Dear colleague,

A round elastic column between two pads that slide relative to each other without turning carries its largest bending stress at the pads. For diameter $d$, height $h$ and relative slide $\delta>0$, the magnitude of that stress is
\begin{equation}
\sigma_{\max}=\frac{3E\,d\,\delta}{h^{2}(1+P)},\qquad
P=\frac{12EI}{\kappa GAh^{2}} .
\label{eq:result}
\end{equation}
Here $E$ is Young's modulus along the column, $G$ is the modulus for shear between the axis and a transverse direction, $A$ is the area of the cross-section, $I$ is its second moment about a diameter, and $\kappa$ is the shear coefficient defined below. I derive this from stated premises and then apply it to a gold stud between your GaAs chip and the alumina.

\paragraph{Coordinates and premises.}
Let $z$ run along the axis from the lower pad at $z=0$ to the upper pad at $z=h$. Let $x$ point along the slide of the upper pad, let $y$ be the other transverse direction, and put $x=y=0$ at the centre of each section. A prime means $d/dz$. The premises are these.

\begin{enumerate}
\item The column is uniform and linearly elastic. Strains are linear in the displacements, and equilibrium is written for the undeformed shape.
\item Each section moves sideways by $w(z)$ and turns by a small angle $\theta(z)$, staying plane:
\begin{equation}
u_x=w(z),\qquad u_z=-x\,\theta(z).
\label{eq:kin}
\end{equation}
\item The axial stress follows the law of uniaxial stress, $\sigma=E\,\varepsilon_{zz}$, with the lateral normal stresses set to zero.
\item The shear force $V$ on a section is proportional to the shear angle $\gamma$ of the kinematics, $V=\kappa GA\gamma$. This defines $\kappa$.
\item The side surface is free of traction, and there are no body forces and no inertia.
\item The pads are rigid clamps, and premises 2 to 4 hold right up to them:
\begin{equation}
w(0)=0,\quad \theta(0)=0,\quad w(h)=\delta,\quad \theta(h)=0 .
\label{eq:bc}
\end{equation}
The pads also keep their distance $h$.
\end{enumerate}

A uniform axial displacement $u_0(z)$ of each section could be added to (\ref{eq:kin}). Its force $EAu_0'$ would be constant along $z$ by axial equilibrium, so $u_0$ would be linear in $z$. Since $u_0$ is zero at both pads, it is zero everywhere. The axial stress below is therefore due to bending.

\paragraph{From displacements to moment and force.}
Differentiating (\ref{eq:kin}) gives the axial strain and the shear angle,
\begin{equation}
\varepsilon_{zz}=-x\,\theta',\qquad
\gamma=\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}=w'-\theta .
\end{equation}
I define the bending moment as $M=-\int x\,\sigma\,dA$. With $\sigma=-Ex\theta'$ and $I=\int x^{2}dA$, premises 3 and 4 become
\begin{equation}
M=EI\,\theta',\qquad V=\kappa GA\,(w'-\theta),\qquad
\sigma=-\frac{M x}{I}.
\label{eq:const}
\end{equation}
For the round section, polar coordinates give
\begin{equation}
I=\int_0^{2\pi}\!\!\int_0^{d/2} r^{3}\cos^{2}\varphi\,dr\,d\varphi=\frac{\pi d^{4}}{64},
\qquad A=\frac{\pi d^{2}}{4},\qquad \frac{I}{A}=\frac{d^{2}}{16}.
\label{eq:section}
\end{equation}

\paragraph{Equilibrium.}
The force on a section in the $x$ direction is $V=\int\tau_{xz}\,dA$, taken on the face whose outward normal is $+z$. Between two neighbouring sections no transverse force enters through the free side, so
\begin{equation}
V'=0 .
\label{eq:force}
\end{equation}
For the moment, start from the local axial balance
\begin{equation}
\frac{\partial\tau_{xz}}{\partial x}+\frac{\partial\tau_{yz}}{\partial y}
+\frac{\partial\sigma}{\partial z}=0 ,
\end{equation}
multiply by $x$ and integrate over the section. Integrating the first two terms by parts gives an edge integral of $x(\tau_{xz}n_x+\tau_{yz}n_y)$ minus $\int\tau_{xz}\,dA$, where $(n_x,n_y)$ is the outward normal of the edge. The edge integral vanishes because the side is free of traction. The last term is $\frac{d}{dz}\int x\sigma\,dA=-M'$. Hence
\begin{equation}
M'=-V .
\label{eq:moment}
\end{equation}

\paragraph{Solving for the rotation.}
Equations (\ref{eq:const}), (\ref{eq:force}) and (\ref{eq:moment}) give $EI\theta''=-V$ with constant $V$. Two integrations produce
\begin{equation}
\theta=-\frac{Vz^{2}}{2EI}+c_1z+c_0 .
\end{equation}
The condition $\theta(0)=0$ sets $c_0=0$, and $\theta(h)=0$ sets $c_1=Vh/(2EI)$. Therefore
\begin{equation}
\theta(z)=\frac{V}{2EI}\,z(h-z),\qquad
M(z)=EI\,\theta'=V\left(\frac h2-z\right).
\label{eq:theta}
\end{equation}
The moment is zero at mid-height and has opposite signs at the two pads.

The clamp fixes the rotation of the section, not the slope of the centre line. By (\ref{eq:const}) that slope is
\begin{equation}
w'=\theta+\frac{V}{\kappa GA},
\label{eq:slope}
\end{equation}
which equals $V/(\kappa GA)$ at each pad.

\paragraph{Fixing the force by the slide.}
Integrate (\ref{eq:slope}) from pad to pad. Since $\int_0^h z(h-z)\,dz=h^{3}/6$,
\begin{equation}
\delta=\frac{Vh^{3}}{12EI}+\frac{Vh}{\kappa GA}
=\frac{Vh^{3}}{12EI}\,(1+P),
\label{eq:delta}
\end{equation}
with $P$ as in (\ref{eq:result}). The first term is the slide taken up by bending and the second is the slide taken up by shear, so $P$ is the ratio of the second to the first. Solving for the force,
\begin{equation}
V=\frac{12EI\,\delta}{h^{3}(1+P)} .
\label{eq:V}
\end{equation}

An energy balance gives the same force. The pads do not turn, so the end moments do no work, and the work done in a slow slide is $V\delta/2$. The stored energy is
\begin{equation}
U=\int_0^h\left[\frac{M^{2}}{2EI}+\frac{V^{2}}{2\kappa GA}\right]dz
=\frac{V^{2}h^{3}}{24EI}+\frac{V^{2}h}{2\kappa GA}
=\frac{V^{2}h^{3}}{24EI}(1+P).
\label{eq:energy}
\end{equation}
Setting $U=V\delta/2$ returns (\ref{eq:delta}).

\paragraph{The largest stress.}
From (\ref{eq:const}), $|\sigma|=|M||x|/I$. The factor $|M|=V|h/2-z|$ is largest at the pads, where it equals $Vh/2$. The factor $|x|$ is largest at the surface, where it equals $d/2$. Both maxima occur together, so
\begin{equation}
\sigma_{\max}=\frac{1}{I}\,\frac{Vh}{2}\,\frac d2=\frac{Vhd}{4I}
=\frac{3E\,d\,\delta}{h^{2}(1+P)},
\end{equation}
where the last step inserts (\ref{eq:V}). This is (\ref{eq:result}). The sign in $\sigma=-Mx/I$ locates the tension: at the lower pad it is on the side $x=-d/2$, and at the upper pad on the side $x=+d/2$. The opposite sides are in compression.

\paragraph{What height and diameter do.}
With (\ref{eq:section}) the shear correction of a round column and the stress become
\begin{equation}
P=\frac{3E}{4\kappa G}\,\frac{d^{2}}{h^{2}},\qquad
\sigma_{\max}=\frac{3E\,d\,\delta}{h^{2}+\dfrac{3E}{4\kappa G}\,d^{2}} .
\end{equation}
At fixed slide, moduli and $\kappa$, logarithmic differentiation gives
\begin{equation}
\frac{\partial\ln\sigma_{\max}}{\partial\ln h}=-\frac{2}{1+P},\qquad
\frac{\partial\ln\sigma_{\max}}{\partial\ln d}=\frac{1-P}{1+P}.
\label{eq:sens}
\end{equation}
A taller column thus has a lower peak stress. A thinner column has a lower peak stress as long as $P<1$.

\paragraph{Your gold stud.}
I treat the GaAs chip and the alumina as rigid bodies, so they enter through the clamps and the slide. For the stud I assume a single gold crystal with its $[001]$ direction along $z$. The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa.

Under uniaxial stress along $[001]$ the two lateral strains have a common value $\varepsilon_t$. Zero lateral stress requires
\begin{equation}
(C_{11}+C_{12})\,\varepsilon_t+C_{12}\,\varepsilon_{zz}=0 .
\end{equation}
Inserting this $\varepsilon_t$ into $\sigma=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_t$ gives
\begin{equation}
E=C_{11}-\frac{2C_{12}^{2}}{C_{11}+C_{12}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad G=C_{44}.
\end{equation}
The shear law is $\tau_{xz}=C_{44}\gamma_{xz}$ and $\tau_{yz}=C_{44}\gamma_{yz}$ with the same constant, so it keeps its form when $x$ and $y$ are turned about $z$. The slide may therefore point in any direction in the pad plane. The derivation treated $E$ and $G$ as independent, so it applies to this crystal without the isotropic relation between them. The numbers give $E=$ 43.0 GPa.

Take a stud of diameter 40 $\mu$m and height 160 $\mu$m, a slide of 0.1 $\mu$m imposed at room temperature, and an assumed shear coefficient $\kappa=$ 0.9. Then
\begin{itemize}
\item the shear correction is $P=$ 0.0533;
\item the force between the pads is $V=$ 0.00150 N;
\item the largest bending stress is $\sigma_{\max}=$ 19.1 MPa.
\end{itemize}
Setting $P=0$ would give 20.1 MPa, so shear lowers the calculated peak by 5.06 percent. Here $P<1$, and by (\ref{eq:sens}) both a taller and a thinner stud would lower the stress at the same slide. To first order, each percent of added height lowers it by 1.90 percent. These are results for the model stud, with its assumed crystal orientation and shear coefficient.

The largest bending stress $\sigma_{\max}$ is plotted against the height $h$ for gold studs of diameter 20, 40 and 80 $\mu$m, with the slide held at 0.1 $\mu$m, $E=$ 43.0 GPa, $G=$ 42 GPa and $\kappa=$ 0.9. Over the range shown, the stress falls as the stud is made taller or thinner. The curve with $P=0$ for the 40 $\mu$m stud lies above the full result, and the gap between them closes as the height grows.

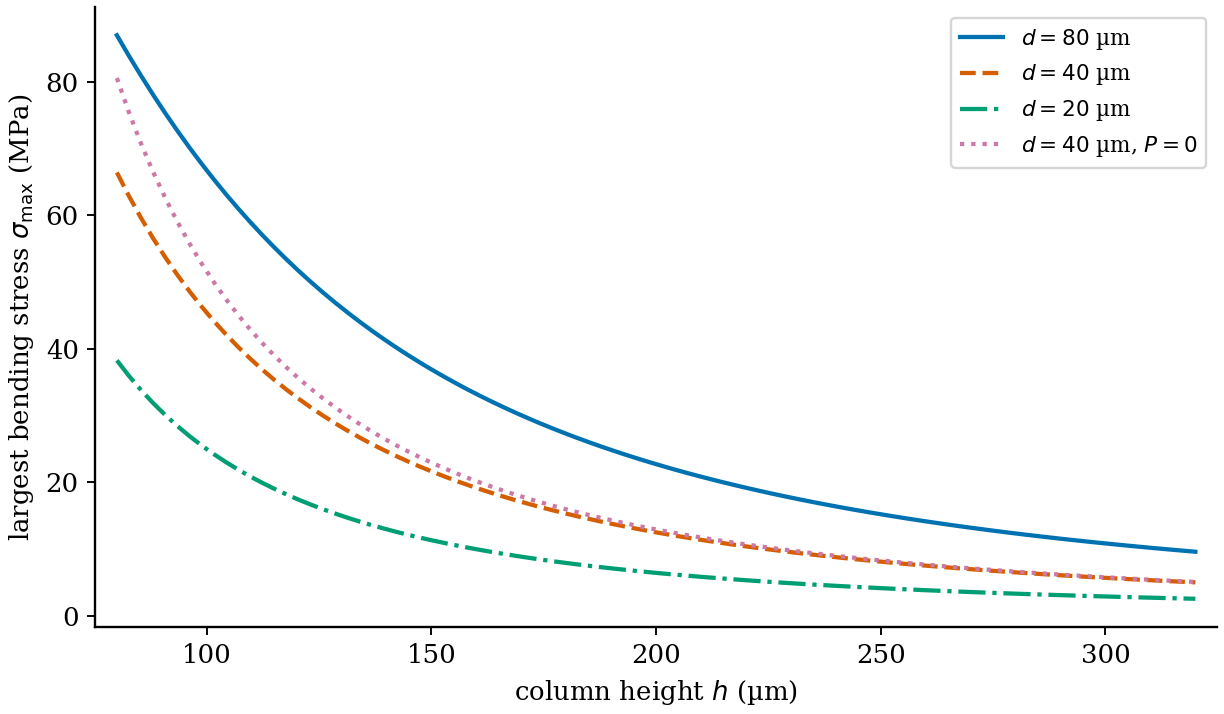

